# The Wetterich equation, derived twice

## 1. Premises and statement

A field theory in zero dimensions is an ordinary integral over a real vector $\chi$ with $N$ components. Its action $S(\chi)$ is an energy in units of the thermal energy. The measure is $d\mu=d^N\chi/(2\pi)^{N/2}$, and all probability densities below refer to it. Two premises hold throughout.

- **P1.** $S$ is real, continuous and independent of the scale $k$, and $S(\chi)\ge a|\chi|^2-b$ for some constants $a>0$ and $b$.
- **P2.** The regulator $R_k$ is a real, symmetric, positive semidefinite $N\times N$ matrix, independent of $\chi$ and continuously differentiable in $k\ge0$.

Add the regulator and a source $J$ to the action, and define

$$W_k(J)=\ln\int d\mu\;e^{-S(\chi)-\frac12\chi^TR_k\chi+J^T\chi}. \tag{1}$$

The corresponding normalised density is

$$p(\chi)=\exp\left[-S(\chi)-\tfrac12\chi^TR_k\chi+J^T\chi-W_k(J)\right], \tag{2}$$

and $\langle\cdots\rangle$ denotes an average with it. The **effective average action** is the Legendre transform of $W_k$ with the regulator term subtracted afterwards:

$$\Gamma_k(\phi)=\max_J\left[J^T\phi-W_k(J)\right]-\tfrac12\phi^TR_k\phi. \tag{3}$$

A dot means $\partial_k$. The superscripts $(1)$ and $(2)$ denote the gradient and the Hessian of a function with respect to its own argument. The result to be proved is the **Wetterich equation**,

$$\boxed{\;\partial_k\Gamma_k(\phi)=\tfrac12\operatorname{Tr}\left[\dot R_k\left(\Gamma_k^{(2)}(\phi)+R_k\right)^{-1}\right]\;} \tag{4}$$

with the derivative taken at fixed $\phi$.

### A lemma: one source for each mean

> **Predict.** Does the maximum in (3) exist for every $\phi$, even if $S$ has two wells? Which property of $p$ decides the curvature of $W_k$?

By P1 and P2 the integrand of (1) is bounded by a Gaussian. We may therefore differentiate under the integral, any number of times in $J$ and once in $k$. In particular,

$$W_k^{(1)}=\langle\chi\rangle,\qquad W_k^{(2)}=\langle\chi\chi^T\rangle-\langle\chi\rangle\langle\chi\rangle^T\equiv C. \tag{5}$$

For a vector $v\ne0$, the number $v^TCv$ is the variance of $v^T\chi$. It is positive because $p>0$ everywhere, whatever the shape of $S$. Hence $f(J)=J^T\phi-W_k(J)$ is strictly concave.

To see that $f$ has a maximum, write

$$e^{-f(J)}=\int d\mu\;e^{-S-\frac12\chi^TR_k\chi}\,e^{J^T(\chi-\phi)}.$$

On the unit ball centred at $\phi+2J/|J|$, the second exponential is at least $e^{|J|}$. This ball lies inside $|\chi-\phi|\le3$, where the first exponential has a positive lower bound. So $f\to-\infty$ as $|J|\to\infty$.

There is thus a unique maximiser $J_k(\phi)$, and it is the source for which $\langle\chi\rangle=\phi$. By the implicit function theorem it is smooth in $\phi$ and continuously differentiable in $k$. We write $p_{k,\phi}$ for the density (2) at this source and $C_k(\phi)$ for its covariance.

## 2. Route A: differentiate the generating function

### Step A1. The flow at fixed source

> **Predict.** Differentiating (1) with respect to $k$ brings down a term quadratic in $\chi$. How can its average be written with derivatives of $W_k$?

The derivative is

$$\partial_kW_k\big|_J=-\tfrac12\langle\chi^T\dot R_k\chi\rangle=-\tfrac12\operatorname{Tr}\left[\dot R_k\langle\chi\chi^T\rangle\right].$$

By (5), the second moment is the covariance plus the product of the means. Therefore

$$\partial_kW_k\big|_J=-\tfrac12\operatorname{Tr}\left[\dot R_kW_k^{(2)}\right]-\tfrac12W_k^{(1)T}\dot R_kW_k^{(1)}. \tag{6}$$

This is a closed equation for $W_k$. It contains two derivatives with respect to $J$ because the regulator term is quadratic in $\chi$.

### Step A2. From fixed source to fixed mean

> **Predict.** Holding $\phi$ fixed forces the source to change with $k$. Does $\dot J_k$ appear in the flow of $\Gamma_k$? What happens to the last term of (6)?

At the maximiser, (3) reads

$$\Gamma_k(\phi)=J_k^T\phi-W_k(J_k)-\tfrac12\phi^TR_k\phi.$$

The chain rule gives

$$\partial_k\Gamma_k\big|_\phi=\dot J_k^T\left(\phi-W_k^{(1)}\right)-\partial_kW_k\big|_J-\tfrac12\phi^T\dot R_k\phi.$$

The bracket vanishes because $W_k^{(1)}=\phi$, so $\dot J_k$ drops out. Inserting (6) produces a term $+\frac12\phi^T\dot R_k\phi$, which cancels the derivative of the term subtracted in (3). What remains is

$$\partial_k\Gamma_k(\phi)=\tfrac12\operatorname{Tr}\left[\dot R_k\,C_k(\phi)\right]. \tag{7}$$

The subtraction has removed the regulator's effect on the mean and left its effect on the fluctuations.

### Step A3. Eliminate the covariance

> **Predict.** Is $C_k$ the inverse of $\Gamma_k^{(2)}$, or of another matrix?

Differentiate $\Gamma_k$ with respect to $\phi$. The terms containing $\partial J_k/\partial\phi$ multiply the same vanishing bracket, so

$$\Gamma_k^{(1)}=J_k-R_k\phi,\qquad \Gamma_k^{(2)}=\frac{\partial J_k}{\partial\phi}-R_k.$$

Next differentiate the condition $W_k^{(1)}(J_k(\phi))=\phi$ with respect to $\phi$. This gives $C_k\,\partial J_k/\partial\phi=\mathbb 1$, and hence

$$\Gamma_k^{(2)}+R_k=C_k^{-1}. \tag{8}$$

The regulator must be added back before inverting. Substituting (8) into (7) yields (4). Since $C_k$ is positive definite, the inverse in (4) exists for every $k$ and $\phi$.

## 3. Route B: minimise over probability densities

This route obtains $\Gamma_k$ from a minimum principle and finds its derivatives by trapping them between inequalities. It starts from the lemma and uses no step of Route A.

### Step B1. A minimum principle

Let $q$ be a normalised density with mean $m$ and covariance $C[q]$, for which the integrals below converge absolutely. Define

$$\mathcal F_k[q]=\int d\mu\;q\,(S+\ln q)+\tfrac12\operatorname{Tr}\left[R_k\,C[q]\right]. \tag{9}$$

This is the mean action, minus the entropy, plus a penalty on the width of $q$. Define also the relative entropy

$$D(q\|p)=\int d\mu\;q\ln\frac qp.$$

Apply $s\ln s\ge s-1$ to $s=q/p$ and average with $p$. The result is Gibbs' inequality, $D\ge0$, with equality just when $q=p$ almost everywhere.

> **Predict.** Among all densities with mean $\phi$, which one minimises $\mathcal F_k$, and what is the minimum value?

Take $p=p_{k,\phi}$ and $J=J_k(\phi)$. Equation (2) gives $S=-\ln p-\frac12\chi^TR_k\chi+J^T\chi-W_k$. The average of $\chi^TR_k\chi$ with $q$ is $\operatorname{Tr}[R_kC[q]]+m^TR_km$. On inserting both into (9), the traces cancel:

$$\mathcal F_k[q]=D(q\|p)+J^Tm-W_k(J)-\tfrac12m^TR_km.$$

Put $m=\phi+\delta$ and use the definition (3):

$$\mathcal F_k[q]=\Gamma_k(\phi)+(J-R_k\phi)^T\delta-\tfrac12\delta^TR_k\delta+D(q\|p). \tag{10}$$

For $\delta=0$, Gibbs' inequality gives

$$\Gamma_k(\phi)=\min_{q:\;m=\phi}\mathcal F_k[q], \tag{11}$$

and the minimum is attained at $q=p_{k,\phi}$.

### Step B2. Compare two scales

> **Predict.** The minimiser at scale $k$ is an admissible trial density at another scale $k'$. Which bound follows? Which follows when the two scales are exchanged?

Let $\Delta R=R_{k'}-R_k$. For any fixed $q$, definition (9) gives

$$\mathcal F_{k'}[q]=\mathcal F_k[q]+\tfrac12\operatorname{Tr}\left[\Delta R\,C[q]\right].$$

Using $p_{k,\phi}$ as a trial density at $k'$ gives $\Gamma_{k'}\le\Gamma_k+\frac12\operatorname{Tr}[\Delta R\,C_k]$. Using $p_{k',\phi}$ as a trial density at $k$ gives $\Gamma_k\le\Gamma_{k'}-\frac12\operatorname{Tr}[\Delta R\,C_{k'}]$. Together,

$$\tfrac12\operatorname{Tr}\left[\Delta R\,C_{k'}\right]\le\Gamma_{k'}(\phi)-\Gamma_k(\phi)\le\tfrac12\operatorname{Tr}\left[\Delta R\,C_k\right]. \tag{12}$$

Divide by $k'-k$ and let $k'\to k$ from either side. The covariance is continuous in $k$, so both bounds have the same limit, and

$$\partial_k\Gamma_k=\tfrac12\operatorname{Tr}\left[\dot R_kC_k\right].$$

### Step B3. The least cost of moving the mean

Set $\delta=\epsilon v$ in (10) and minimise over densities with mean $\phi+\epsilon v$. By (11), the left side becomes $\Gamma_k(\phi+\epsilon v)$. Call the least relative entropy $D_{\min}(\epsilon)$.

Since $\Gamma_k$ is smooth in $\phi$, the function $D_{\min}$ is smooth in $\epsilon$. It is nonnegative and vanishes at $\epsilon=0$, so it has no linear term. Comparing terms of second order gives

$$D_{\min}(\epsilon)=\tfrac12\epsilon^2\,v^T\left(\Gamma_k^{(2)}+R_k\right)v+O(\epsilon^3). \tag{13}$$

> **Predict.** Is it cheaper to shift the mean of a broad density or of a narrow one? Guess the coefficient of $\epsilon^2$ in terms of $C=C_k(\phi)$.

Write $\eta=\chi-\phi$ and $q=p\,(1+t)$, with $t=\epsilon h(\chi)+O(\epsilon^2)$. Normalisation requires $\langle t\rangle=0$, and the prescribed mean requires $\langle t\eta\rangle=\epsilon v$. Thus

$$\langle h\rangle=0,\qquad\langle h\eta\rangle=v.$$

Since $(1+t)\ln(1+t)=t+\frac12t^2+\cdots$ and the average of $t$ vanishes,

$$D(q\|p)=\tfrac12\epsilon^2\langle h^2\rangle+O(\epsilon^3). \tag{14}$$

We use this expansion for two kinds of family. The first has $t=\epsilon h$ with bounded $h$, where the expansion is uniform in $\chi$. The second consists of the minimisers $p_{k,\phi+\epsilon v}$. Their ratio to $p$ is a constant times the exponential of a linear function of $\chi$, so the Gaussian bound permits expansion under the integral.

The function $h_*=v^TC^{-1}\eta$ satisfies both constraints. Every $h$ that satisfies them has $\langle hh_*\rangle=v^TC^{-1}v=\langle h_*^2\rangle$. Consequently

$$\langle h^2\rangle=v^TC^{-1}v+\left\langle(h-h_*)^2\right\rangle. \tag{15}$$

Applying (14) and (15) to the minimisers and comparing with (13) gives the lower bound

$$v^T\left(\Gamma_k^{(2)}+R_k\right)v\ge v^TC^{-1}v.$$

> **Predict.** The choice $q=p\,(1+\epsilon h_*)$ seems to give the opposite inequality at once. Why is it inadmissible, and how can it be repaired?

The function $h_*$ is unbounded in both directions, so this $q$ is negative somewhere. To cut it off, let $\theta_\rho$ equal 1 for $|\eta|\le\rho$ and 0 elsewhere, and set

$$B_\rho=\langle\theta_\rho\,\eta\eta^T\rangle,\qquad h_\rho=v^TB_\rho^{-1}\left(\theta_\rho\eta-\langle\theta_\rho\eta\rangle\right).$$

The matrix $B_\rho$ is positive definite, and $h_\rho$ is bounded and has zero average. Because $\langle\eta\rangle=0$, it also satisfies $\langle h_\rho\eta\rangle=B_\rho B_\rho^{-1}v=v$. For small $\epsilon$, then, $p\,(1+\epsilon h_\rho)$ is an admissible density, and (13) and (14) give

$$v^T\left(\Gamma_k^{(2)}+R_k\right)v\le\langle h_\rho^2\rangle.$$

As $\rho\to\infty$, we have $B_\rho\to C$ and $\langle\theta_\rho\eta\rangle\to0$, so $\langle h_\rho^2\rangle\to v^TC^{-1}v$. The two bounds meet for every $v$, and a broad density is the cheaper one to shift.

Symmetric matrices with the same quadratic form are equal, so $C_k=(\Gamma_k^{(2)}+R_k)^{-1}$. Inserting this into the result of Step B2 proves (4) a second time.

## 4. The two ends of the flow

### The lower end

Add the premise $R_0=0$. Then (3) at $k=0$ is the Legendre transform of the logarithm of the unregulated partition function. We call this function of the mean field the **Gibbs free energy**, in thermal units. By (8) its Hessian is $C_0^{-1}$, so it is strictly convex.

### The upper end

> **Predict.** A large regulator confines $\chi$ near $\phi$. Does $\Gamma_k(\phi)$ then tend to $S(\phi)$? Consider the entropy in (9).

For a Gaussian action $S=\frac12\chi^TA\chi$ with symmetric positive definite $A$, completing the square gives

$$W_k=\tfrac12J^T(A+R_k)^{-1}J-\tfrac12\ln\det(A+R_k),$$

$$\Gamma_k=S(\phi)+\tfrac12\ln\det(A+R_k).$$

Jacobi's formula for the derivative of a determinant shows that this satisfies (4). The field-independent term grows without bound with the regulator, so it must be removed before a limit is taken.

Now take $N=1$ and the double well

$$S(\chi)=\frac r2\chi^2+\frac u{24}\chi^4,\qquad r<0,\quad u>0,\qquad R_k=k^2. \tag{16}$$

These choices satisfy P1 and P2. With primes for derivatives in $\phi$, equation (4) becomes

$$\partial_k\Gamma_k(\phi)=\frac{k}{\Gamma_k''(\phi)+k^2}. \tag{17}$$

Put $M=k^2+r$ and suppose $M>0$. A Gaussian density with mean $\phi$ and variance $c$ has $\int d\mu\,q\ln q=-\frac12\ln c-\frac12$. Its second moment is $\phi^2+c$ and its fourth moment is $\phi^4+6\phi^2c+3c^2$. For this density,

$$\mathcal F_k=S(\phi)+\tfrac12Mc-\tfrac12\ln c-\tfrac12+\frac u4\phi^2c+\frac u8c^2.$$

Choosing $c=1/M$ gives an upper bound on $\Gamma_k$ through (11).

For a lower bound, take any $q$ with mean $\phi$ and variance $c$. Gibbs' inequality, applied against the Gaussian of the same mean and variance, gives $\int d\mu\,q\ln q\ge-\frac12\ln c-\frac12$. By Jensen's inequality, the fourth moment is at least $\phi^4$. Hence

$$\mathcal F_k[q]\ge S(\phi)+\tfrac12Mc-\tfrac12\ln c-\tfrac12\ge S(\phi)+\tfrac12\ln M,$$

where the last step minimises over $c$. At a starting scale $k=\Lambda$ with $\Lambda^2+r>0$, the two bounds read

$$0\le\Gamma_\Lambda(\phi)-S(\phi)-\tfrac12\ln(\Lambda^2+r)\le\frac{u\phi^2}{4(\Lambda^2+r)}+\frac{u}{8(\Lambda^2+r)^2}. \tag{18}$$

At each fixed $\phi$, the bare action is therefore recovered **in the limit $\Lambda\to\infty$, after subtraction of a field-independent term**.

> **Predict.** Can $\Gamma_\Lambda$ equal $S$ plus a constant at some finite $\Lambda$?

At $\phi=0$ the source vanishes by symmetry. The identity $\int d\mu\,\partial_\chi(\chi p)=0$ then gives $1=(k^2+r)C_k+\frac u6\langle\chi^4\rangle$. With (8), this becomes

$$\Gamma_k''(0)=\frac1{C_k(0)}-k^2=r+\frac{u\,\langle\chi^4\rangle}{6\,C_k(0)}>r. \tag{19}$$

Since $S''(0)=r$, the curvatures differ at every finite scale, and the answer is no.

## 5. The double well in numbers

Take the assumed model parameters $r=$ −2 and $u=$ 6. The minima of $S$ lie at $\pm\sqrt{-6r/u}$, that is at ±1.41, and the barrier between them has height $3r^2/(2u)=$ 1.

> **Predict.** The bare curvature at the origin is negative. What sign must $\Gamma_0''(0)$ have?

It must be positive, because by (8) $\Gamma_0''(0)=1/C_0(0)>0$. Quadrature for $C_k(0)$, followed by (19) and (17), gives:

| $k$ | $C_k(0)$ | $\Gamma_k''(0)$ | $\partial_k\Gamma_k(0)$ |
|---|---|---|---|
| 4 | 0.0704 | −1.79 | 0.282 |
| 2 | 0.345 | −1.10 | 0.690 |
| 1 | 1.04 | −0.0401 | 1.04 |
| 0 | 1.67 | 0.600 | 0 |

The curvature at the origin passes through zero at $k=$ 0.964. The flow is regular there, since the denominator of (17) is $1/C_k>0$. At $k=0$ the function is even and strictly convex, so it has a single minimum, at $\phi=0$.

The barrier at the origin turns into a minimum as $k$ is lowered: the curvature $\Gamma_k''(0)$, plotted against $k$ for $r=$ −2 and $u=$ 6, rises from near the bare value $r$ to 0.600 at $k=0$. It stays above $r$, as (19) requires, and above $-k^2$, where the denominator of (17) would vanish. The second curve is the larger of these two lower bounds.

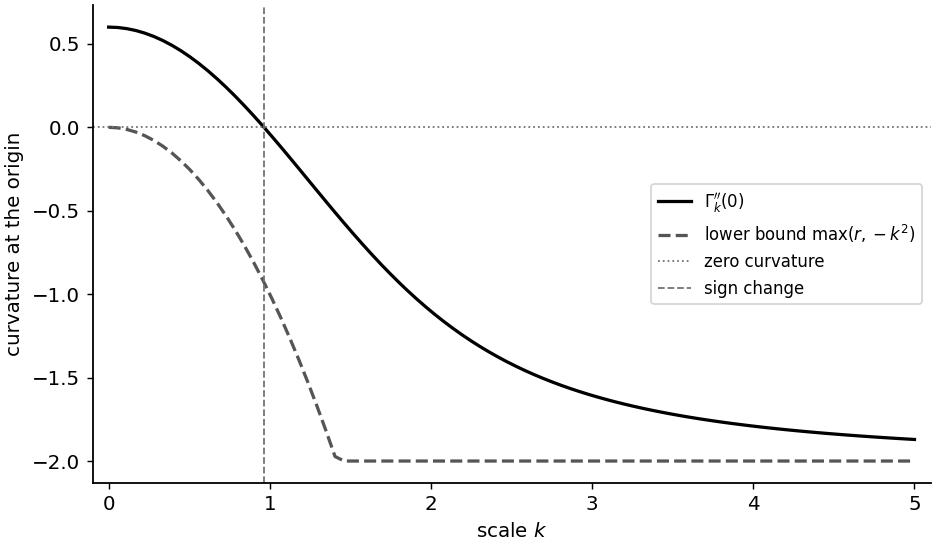

For a check away from the origin, take $\phi=$ 1 and $k=$ 1, where the source is $J_k=$ 1.19. Evaluate $\Gamma_k$ directly from (1) and (3), and form central differences with step 0.01 in $k$ and in $\phi$. The left side of (17) comes out as 0.5486 and the right side as 0.5486.

At the same $\phi$, raise the scale to $k'=$ 2. The change in $\Gamma_k$ is 0.475, which lies between the bounds 0.297 and 0.823 from (12). At $\Lambda=$ 6, the middle expression in (18) is 0.0428, below its upper bound of 0.0448.

## 6. What each route assumes

**Both routes** assume a finite number of components, P1 and P2, and a measure that does not depend on $k$. They share the lemma, which supplies a unique, regularly varying density for each mean. Both need the regulator term to be quadratic in $\chi$, since that makes the covariance the quantity that drives the flow. Neither expands in the coupling or restricts the form of $\Gamma_k$, so (4) is an identity under these premises.

**Route A** consists of equalities. It needs:

- differentiation of (1) under the integral with respect to $k$ and $J$;
- differentiability of $J_k(\phi)$ in both arguments, for the chain rule;
- invertibility of $W_k^{(2)}$, to obtain (8).

Positivity of the weight enters this route through the lemma, where it secures the invertibility and the uniqueness of the source.

**Route B** consists of inequalities. It needs:

- nonnegative trial densities, so that the entropy is defined and Gibbs' inequality applies;
- attainment of the minimum in (11);
- continuity of $C_k(\phi)$ in $k$, to close the bounds (12);
- smoothness of the minimiser in $\phi$, for the expansions (13) and (14).

It takes no derivative of $W_k$ or $J_k$ with respect to $k$. Its finite-step bound (12) uses no derivative of the regulator either, and so holds for any two positive semidefinite regulators.

**The end points** need premises beyond those of the flow equation. The Gibbs free energy is reached if $R_0=0$. For the double well (16), the bare action is reached as $\Lambda\to\infty$ once $\frac12\ln(\Lambda^2+r)$ is subtracted, with the difference at finite $\Lambda$ bounded by (18).